\section{Migration enhancement of the limiting current in a binary salt}

\subsection*{Premises and conventions}

A stagnant electrolyte film occupies $0\le x\le d$. The cathode surface is at $x=0$, and at $x=d$ the film meets a well-mixed solution. The electrolyte contains one cation of charge number $z_+>0$ and one anion of charge number $z_-<0$. The derivation rests on the following premises.

\begin{enumerate}
\item The state is steady, isothermal and one-dimensional, and there is no convection inside the film.
\item The salt is fully dissociated, no reaction takes place within the film, and no other ions are present.
\item The solution is dilute and ideal. The diffusivities $D_+$ and $D_-$ are constant, and the ionic mobilities follow from them by the Nernst--Einstein relation.
\item The film is electroneutral.
\item The cation is discharged at the cathode to a neutral product. The anion neither reacts there nor enters the electrode.
\item The cation concentration is $c_b$ at $x=d$ and $c_s>0$ at $x=0$, with $c_s<c_b$.
\end{enumerate}

Molar fluxes $N_\pm$ are counted positive in the direction of increasing $x$, away from the cathode. The cathodic current density $i$ is counted positive when cations move towards the cathode, so that
\begin{equation}
i=-z_+FN_+ .
\label{eq:current}
\end{equation}
With the electric potential $\phi$ in the solution, the dimensionless potential is $\psi=F\phi/(RT)$. Premise 3 then gives the Nernst--Planck equations
\begin{equation}
N_+=-D_+\left(\frac{dc_+}{dx}+z_+c_+\frac{d\psi}{dx}\right),
\qquad
N_-=-D_-\left(\frac{dc_-}{dx}-|z_-|c_-\frac{d\psi}{dx}\right),
\label{eq:np}
\end{equation}
and premise 4 reads
\begin{equation}
z_+c_+=|z_-|c_- .
\label{eq:neutral}
\end{equation}

\subsection*{The field set up by the blocked anion}

In a steady state without reactions in the film, conservation of each ion requires
\begin{equation}
\frac{dN_+}{dx}=0,\qquad \frac{dN_-}{dx}=0 .
\label{eq:cons}
\end{equation}
Both fluxes are therefore independent of $x$. The anion flux vanishes at the cathode by premise 5, so it vanishes throughout the film. Setting $N_-=0$ in (\ref{eq:np}) yields
\begin{equation}
\frac{dc_-}{dx}=|z_-|c_-\frac{d\psi}{dx}
\quad\Longrightarrow\quad
\frac{d\psi}{dx}=\frac{1}{|z_-|\,c_-}\frac{dc_-}{dx}.
\label{eq:anion}
\end{equation}
By (\ref{eq:neutral}) the two concentrations are proportional with a constant factor, so their logarithmic derivatives are equal:
\begin{equation}
\frac{d\psi}{dx}=\frac{1}{|z_-|\,c_+}\frac{dc_+}{dx}.
\label{eq:field}
\end{equation}
Where the concentration rises away from the cathode, the potential rises too. The electric field $-d\phi/dx$ then points towards the cathode. It holds the anions back against their diffusion towards the depleted surface, and it drives the cations in the same direction as their own diffusion.

\subsection*{Cation flux and concentration profile}

Inserting (\ref{eq:field}) into the cation equation of (\ref{eq:np}) cancels the factor $c_+$ in the migration term:
\begin{equation}
N_+=-D_+\left(\frac{dc_+}{dx}+\frac{z_+}{|z_-|}\frac{dc_+}{dx}\right)
=-D_+\left(1+\frac{z_+}{|z_-|}\right)\frac{dc_+}{dx}.
\label{eq:flux}
\end{equation}
The first term in the bracket is diffusion and the second is migration. Their ratio is $z_+/|z_-|$ at every point of the film.

Since $N_+$ and the prefactor are constant, $dc_+/dx$ is constant as well. The boundary values of premise 6 fix the profile,
\begin{equation}
c_+(x)=c_s+(c_b-c_s)\frac{x}{d},
\label{eq:profile}
\end{equation}
which is positive throughout the film, so the divisions by concentration above were permitted. Equations (\ref{eq:current}), (\ref{eq:flux}) and (\ref{eq:profile}) give
\begin{equation}
i=\frac{z_+FD_+}{d}\left(1+\frac{z_+}{|z_-|}\right)(c_b-c_s).
\label{eq:i}
\end{equation}

\subsection*{The limiting current}

The current density (\ref{eq:i}) increases as $c_s$ decreases. Because a concentration cannot be negative, the current density is bounded by its limit for $c_s\to0$:
\begin{equation}
\boxed{\,i_{\lim}=\frac{z_+FD_+c_b}{d}\left(1+\frac{z_+}{|z_-|}\right)\,}
\label{eq:ilim}
\end{equation}
The pure diffusion value is defined by the same $D_+$, $c_b$ and $d$, but with the field term in the cation flux set to zero. The concentration profile is again linear, and its limit for $c_s\to0$ is
\begin{equation}
i_{\mathrm{D}}=\frac{z_+FD_+c_b}{d},
\qquad
\frac{i_{\lim}}{i_{\mathrm{D}}}=1+\frac{z_+}{|z_-|}.
\label{eq:ratio}
\end{equation}
For a symmetric salt, $z_+=|z_-|$, the ratio is 2, whatever the common charge number. For $z_+=2$ and $z_-=-1$ it is 3, and for $z_+=1$ and $z_-=-2$ it is $3/2$.

The potential difference across the film shows how the limit is approached. Integration of (\ref{eq:field}) from $0$ to $d$ gives
\begin{equation}
\phi(d)-\phi(0)=\frac{RT}{|z_-|F}\ln\frac{c_b}{c_s}.
\label{eq:drop1}
\end{equation}
Dividing (\ref{eq:i}) by (\ref{eq:ilim}) gives $i/i_{\lim}=1-c_s/c_b$, and hence
\begin{equation}
\phi(d)-\phi(0)=-\frac{RT}{|z_-|F}\ln\left(1-\frac{i}{i_{\lim}}\right).
\label{eq:drop2}
\end{equation}
This difference grows without bound as $i\to i_{\lim}$. Under the stated premises, a finite potential difference across the film therefore corresponds to a current density below $i_{\lim}$.

\subsection*{The same result in terms of the salt diffusivity}

The anion diffusivity is absent from (\ref{eq:ilim}). It reappears when the result is written with the diffusivity of the salt, and the two forms must agree. Let $g=z_+c_+=|z_-|c_-$, and let a prime denote $d/dx$. Equations (\ref{eq:np}) become
\begin{equation}
z_+N_+=-D_+(g'+z_+g\psi'),\qquad
|z_-|N_-=-D_-(g'-|z_-|g\psi').
\label{eq:g}
\end{equation}
Let $J=z_+N_+-|z_-|N_-$, which is the current density in the direction of increasing $x$ divided by $F$, and let $\Sigma=z_+D_++|z_-|D_-$. Subtracting the two equations and solving for the field term gives
\begin{equation}
g\psi'=-\frac{J+(D_+-D_-)g'}{\Sigma}.
\label{eq:gpsi}
\end{equation}
Substitution into the first equation of (\ref{eq:g}) gives
\begin{equation}
z_+N_+=\frac{z_+D_+}{\Sigma}J
-D_+\,\frac{\Sigma-z_+(D_+-D_-)}{\Sigma}\,g' .
\label{eq:subst}
\end{equation}
The numerator of the last fraction is $(z_++|z_-|)D_-$. With the definitions
\begin{equation}
t_+=\frac{z_+D_+}{\Sigma},\qquad
D_s=\frac{(z_++|z_-|)D_+D_-}{\Sigma},
\label{eq:defs}
\end{equation}
equation (\ref{eq:subst}) reads $z_+N_+=t_+J-D_sg'$. Here $t_+$ is the cation transport number, the share of the current carried by cations where $g'=0$, and $D_s$ is the salt diffusivity, which governs the flux where $J=0$.

For the blocked anion $J=z_+N_+=-i/F$, so $(1-t_+)\,i=FD_sg'$. With $g'=z_+c_b/d$ in the limit $c_s\to0$,
\begin{equation}
i_{\lim}=\frac{z_+FD_sc_b}{(1-t_+)\,d}.
\label{eq:salt}
\end{equation}
Since $1-t_+=|z_-|D_-/\Sigma$, the quotient is
\begin{equation}
\frac{D_s}{1-t_+}=D_+\,\frac{z_++|z_-|}{|z_-|}
=D_+\left(1+\frac{z_+}{|z_-|}\right),
\label{eq:equiv}
\end{equation}
and (\ref{eq:salt}) coincides with (\ref{eq:ilim}). The factor 2 for a symmetric salt thus refers to a diffusion current formed with $D_+$. Relative to one formed with $D_s$, the factor is $1/(1-t_+)$.

\subsection*{Numerical illustration: acid-free CuSO$_4$}

Acid-free CuSO$_4$ is represented by a model binary salt of Cu$^{2+}$ and SO$_4^{2-}$ that satisfies the premises above, so that $z_+=|z_-|=2$. The cathode reaction is Cu$^{2+}+2e^-\to$ Cu. The film thickness is 50~$\mu$m, the bulk concentration is 10~mol\,m$^{-3}$ and the temperature is 298.15~K. The model uses an assumed cation diffusivity of 700~$\mu$m$^2$\,s$^{-1}$ and an assumed anion diffusivity of 1000~$\mu$m$^2$\,s$^{-1}$.

Equation (\ref{eq:ratio}) gives a pure diffusion value of 2.70~mA\,cm$^{-2}$. The migration factor is $1+2/2=2$, and (\ref{eq:ilim}) gives
\begin{equation}
i_{\lim}=5.40\ \mathrm{mA\,cm^{-2}} .
\label{eq:number}
\end{equation}
The second route uses $t_+=$ 0.412 and $D_s=$ 824~$\mu$m$^2$\,s$^{-1}$ from (\ref{eq:defs}). Inserted into (\ref{eq:salt}), these values give 5.40~mA\,cm$^{-2}$, the same current density.

At $i/i_{\lim}=$ 0.9, the cation concentration at the cathode surface is 1~mol\,m$^{-3}$, and (\ref{eq:drop2}) gives a potential difference of 29.6~mV across the film.

The current density rises steeply at first, passes the pure diffusion value $i_{\mathrm{D}}$ and levels off towards $i_{\lim}$, which is twice as high. The curve is (\ref{eq:drop2}) solved for $i$ and plotted against the potential difference across the film, with $z_+=|z_-|=2$, $d=$ 50~$\mu$m, $c_b=$ 10~mol\,m$^{-3}$, $T=$ 298.15~K and $D_+=$ 700~$\mu$m$^2$\,s$^{-1}$ held fixed.

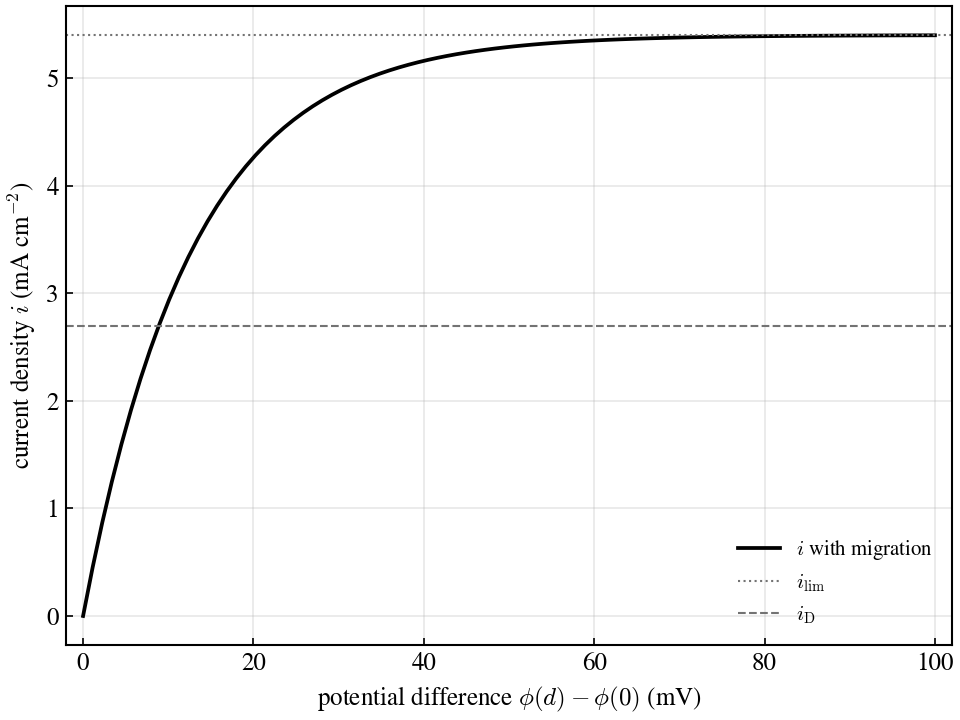

